\section*{Polysilicon fill of a through-silicon via: aspect-ratio limit from reactive sticking}

\subsection*{Problem}

In-situ phosphorus-doped polysilicon is deposited in a cylindrical blind via.

\textbf{Data.}
\begin{itemize}
\item Via diameter $2R = 4\,\mu\mathrm{m}$, depth $L = 100\,\mu\mathrm{m}$.
\item Temperature $T = 880\,\mathrm{K}$, total pressure $p = 25\,\mathrm{Pa}$.
\item Required floor-to-mouth growth-rate ratio $S_{\rm req} = 0.9$.
\item Assumed reactive sticking probability of the silicon precursor, with the phosphorus source on: $s = 0.0001$, the same on wall and floor.
\item Assumed collision diameter of the gas molecules: $d = 0.5\,\mathrm{nm}$.
\end{itemize}

\textbf{Find.}
\begin{enumerate}
\item[(a)] Whether the mean free path exceeds the via dimensions.
\item[(b)] The ratio $S$ for the empty via, neglecting floor consumption.
\item[(c)] The largest $L/R$ that meets $S_{\rm req}$, and the largest $s$ that this via tolerates.
\item[(d)] The change in $S$ when floor consumption is kept.
\item[(e)] The open radius at which a narrowing bore ceases to meet $S_{\rm req}$.
\end{enumerate}

\textbf{Conventions.} $z$ runs from the mouth ($z=0$) to the floor ($z=L$). Aspect ratio means depth over diameter, $L/(2R)$. $S$ is the growth rate on the floor divided by that on the sidewall at the mouth. Numerical results are those of the model with the assumed $s$ and $d$.

\subsection*{Solution}

\textbf{(a) Transport regime.} For hard spheres of one size,
\begin{equation}
\lambda = \frac{k_B T}{\sqrt2\,\pi d^2 p} = 438\,\mu\mathrm{m}.
\end{equation}
This exceeds both the diameter and the depth. Gas-phase collisions are therefore dropped: molecules fly from wall to wall (Knudsen transport).

\textbf{(b) Rate ratio.}

\emph{Premises.} Steady state; uniform $T$ and $s$; $L\gg R$; $s\ll1$; molecules that do not react leave the wall by the cosine law.

\emph{Density.} Let $\bar v$ be the mean molecular speed. Define $n(z)$ through the flux striking the wall, $\Gamma = n\bar v/4$. For $s\ll1$ the re-emitted flux $(1-s)\Gamma$ is set equal to $\Gamma$ in the transport step.

\emph{Axial flux.} Take a point in a cross-section and a molecule crossing it at angle $\theta$ to the axis. It left the wall at $z-\ell\cot\theta$, where $\ell$ is the distance back to the wall, projected on the cross-section. Cosine emission gives a flux $n\bar v/(4\pi)$ per solid angle and per area normal to the ray. Hence the net flux toward the floor is
\begin{equation}
J = \frac{\bar v}{4\pi}\int_0^{2\pi}\! d\varphi\int_0^{\pi}\! n(z-\ell\cot\theta)\,\cos\theta\,\sin\theta\,d\theta .
\end{equation}
Take $n$ linear over the flights. The constant term integrates to zero. Averaging the rest over the cross-section,
\begin{equation}
J = -\frac{\bar v}{4\pi}\,\frac{dn}{dz}\;2\pi\langle \ell\rangle\int_0^{\pi}\cos^2\theta\,d\theta
= -\frac{\pi\bar v}{4}\,\langle \ell\rangle\,\frac{dn}{dz}.
\end{equation}

\emph{Mean distance.} At distance $r$ from the axis, with $\varphi$ measured from the inward radius,
$\ell = r\cos\varphi+\sqrt{R^2-r^2\sin^2\varphi}$. The first term averages to zero. The second gives
\begin{align}
\langle \ell\rangle &= \frac{1}{\pi R^2}\int_0^{2\pi}\! d\varphi\int_0^R r\sqrt{R^2-r^2\sin^2\varphi}\;dr
= \frac{R}{3\pi}\int_0^{2\pi}\frac{1-|\cos\varphi|^3}{\sin^2\varphi}\,d\varphi \nonumber\\
&= \frac{4R}{3\pi}\int_0^{\pi/2}\left(\cos\varphi+\frac{1}{1+\cos\varphi}\right)d\varphi
= \frac{8R}{3\pi}.
\end{align}
So
\begin{equation}
J = -D\,\frac{dn}{dz},\qquad D = \frac{2}{3}R\bar v .
\end{equation}

\emph{Balance.} In a slice $dz$, the loss of axial flow equals the wall uptake:
\begin{equation}
\pi R^2 D\,\frac{d^2n}{dz^2} = 2\pi R\,\frac{s\,n\bar v}{4}
\quad\Longrightarrow\quad
\frac{d^2n}{dz^2}=\kappa^2 n,\qquad \kappa=\frac1R\sqrt{\frac{3s}{4}} .
\end{equation}
The speed $\bar v$ cancels. The decay length is
\begin{equation}
\frac1\kappa = (2\,\mu\mathrm{m})\sqrt{\frac{4}{3s}} = 231\,\mu\mathrm{m}.
\end{equation}

\emph{Boundary conditions.} $n(0)=n_0$ at the mouth. With floor consumption neglected, $dn/dz=0$ at $z=L$. Then
\begin{equation}
n(z)=n_0\,\frac{\cosh[\kappa(L-z)]}{\cosh(\kappa L)} .
\end{equation}
Growth rate is proportional to $s\Gamma$, hence to $n$ at uniform $s$:
\begin{equation}
S=\frac{n(L)}{n(0)}=\frac{1}{\cosh\!\left[\dfrac{L}{R}\sqrt{\dfrac{3s}{4}}\right]} .
\end{equation}

\emph{Numbers.}
\begin{equation}
\frac LR=\frac{100\,\mu\mathrm{m}}{2\,\mu\mathrm{m}}=50,\qquad
\kappa L=0.433,\qquad S=0.913.
\end{equation}
The empty via meets $S_{\rm req}=0.9$.

\textbf{(c) Limits.} For positive argument $\cosh$ increases, so $S\ge S_{\rm req}$ is equivalent to
\begin{equation}
\frac LR\le\sqrt{\frac{4}{3s}}\;\operatorname{arccosh}\frac{1}{S_{\rm req}} = 53.9.
\end{equation}
The largest aspect ratio is half of this, $L/(2R)=27.0$; the via has 25. At this radius the greatest depth is
\begin{equation}
L_{\max}=53.9\times 2\,\mu\mathrm{m}=108\,\mu\mathrm{m}.
\end{equation}
Solved for $s$ at the given geometry,
\begin{equation}
s_{\max}=\frac43\left(\frac RL\,\operatorname{arccosh}\frac1{S_{\rm req}}\right)^2 = 1.16\,s .
\end{equation}

\textbf{(d) Floor consumption kept.} The floor condition becomes
\begin{equation}
-D\,\frac{dn}{dz}\bigg|_{L}=\frac{s\bar v}{4}\,n(L).
\end{equation}
Insert $n\propto\cosh[\kappa(L-z)]+\beta\sinh[\kappa(L-z)]$. This gives $D\kappa\beta=s\bar v/4$, so
\begin{equation}
\beta=\frac{3s}{8\kappa R}=\frac{\sqrt{3s}}{4},\qquad
S_{\rm f}=\frac{1}{\cosh(\kappa L)+\beta\sinh(\kappa L)}=0.9114.
\end{equation}
Relative to (b), the ratio falls by 0.18\,\%. The via still meets the requirement.

\textbf{(e) Narrowing bore.} Model the partly filled via as a uniform cylinder of open radius $R_{\rm o}$ and unchanged depth $L$, again without floor consumption. The limit in (c), with $R$ replaced by $R_{\rm o}$, requires
\begin{equation}
R_{\rm o}\ge\frac{L}{\sqrt{4/(3s)}\;\operatorname{arccosh}(1/S_{\rm req})}
=\frac{100\,\mu\mathrm{m}}{53.9}=1.85\,\mu\mathrm{m}.
\end{equation}
The corresponding sidewall film thickness is
\begin{equation}
R-R_{\rm o}=2\,\mu\mathrm{m}-1.85\,\mu\mathrm{m}=0.146\,\mu\mathrm{m}.
\end{equation}
Beyond this thickness the instantaneous ratio is below $S_{\rm req}$. As $R_{\rm o}\to0$ at fixed $L$ and $s$, $L/R_{\rm o}\to\infty$ and $S\to0$. The limit in (c) thus bounds the rate ratio at the current open radius; meeting it in the empty via does not ensure that it is met up to closure.

\subsection*{Result}

\begin{equation}
\boxed{\;\frac LR\le\sqrt{\frac{4}{3s}}\;\operatorname{arccosh}\frac1{S_{\rm req}}\;}
\end{equation}
For the assumed $s=0.0001$ and $S_{\rm req}=0.9$, the limit is $L/R=53.9$, against $L/R=50$ for the empty via.

The larger the sticking probability, the smaller the $L/R$ at which the rate ratio drops below $S_{\rm req}$; for the assumed $s$ this crossing lies only slightly beyond the empty via. The curves show $S$ from (b), with floor consumption neglected, against $L/R$ for fixed $s=1 \times 10^{-5}$, $1 \times 10^{-4}$ and $0.001$.

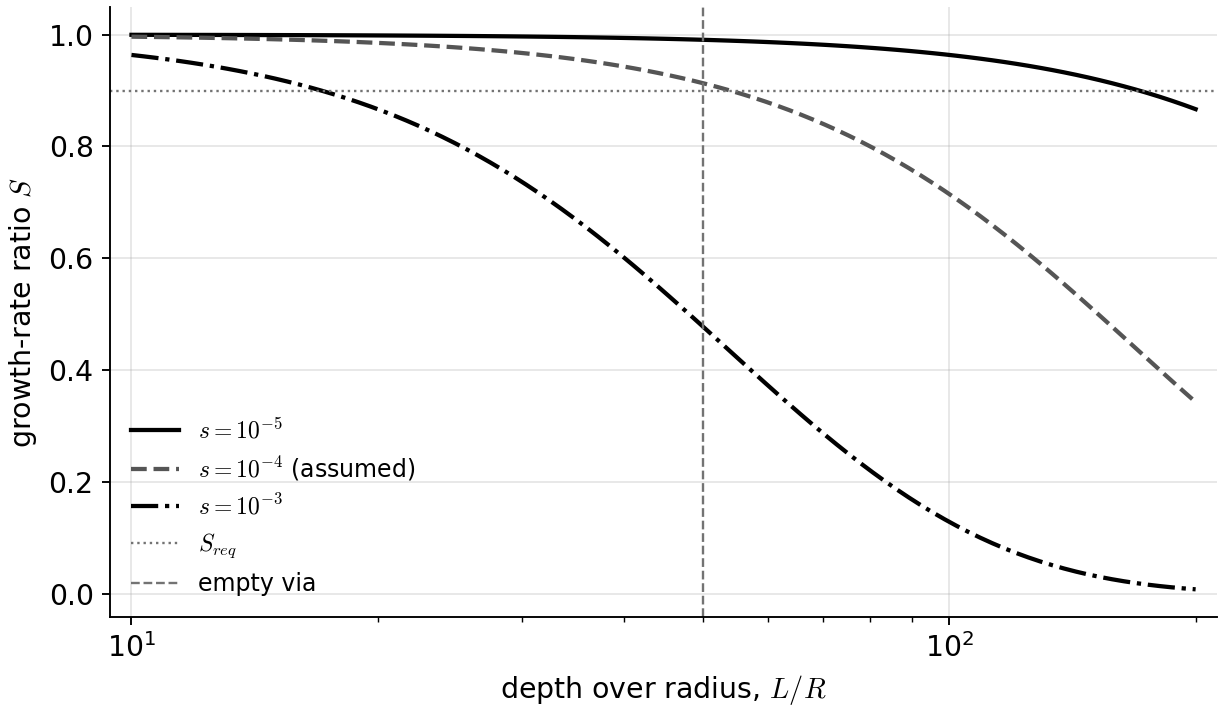

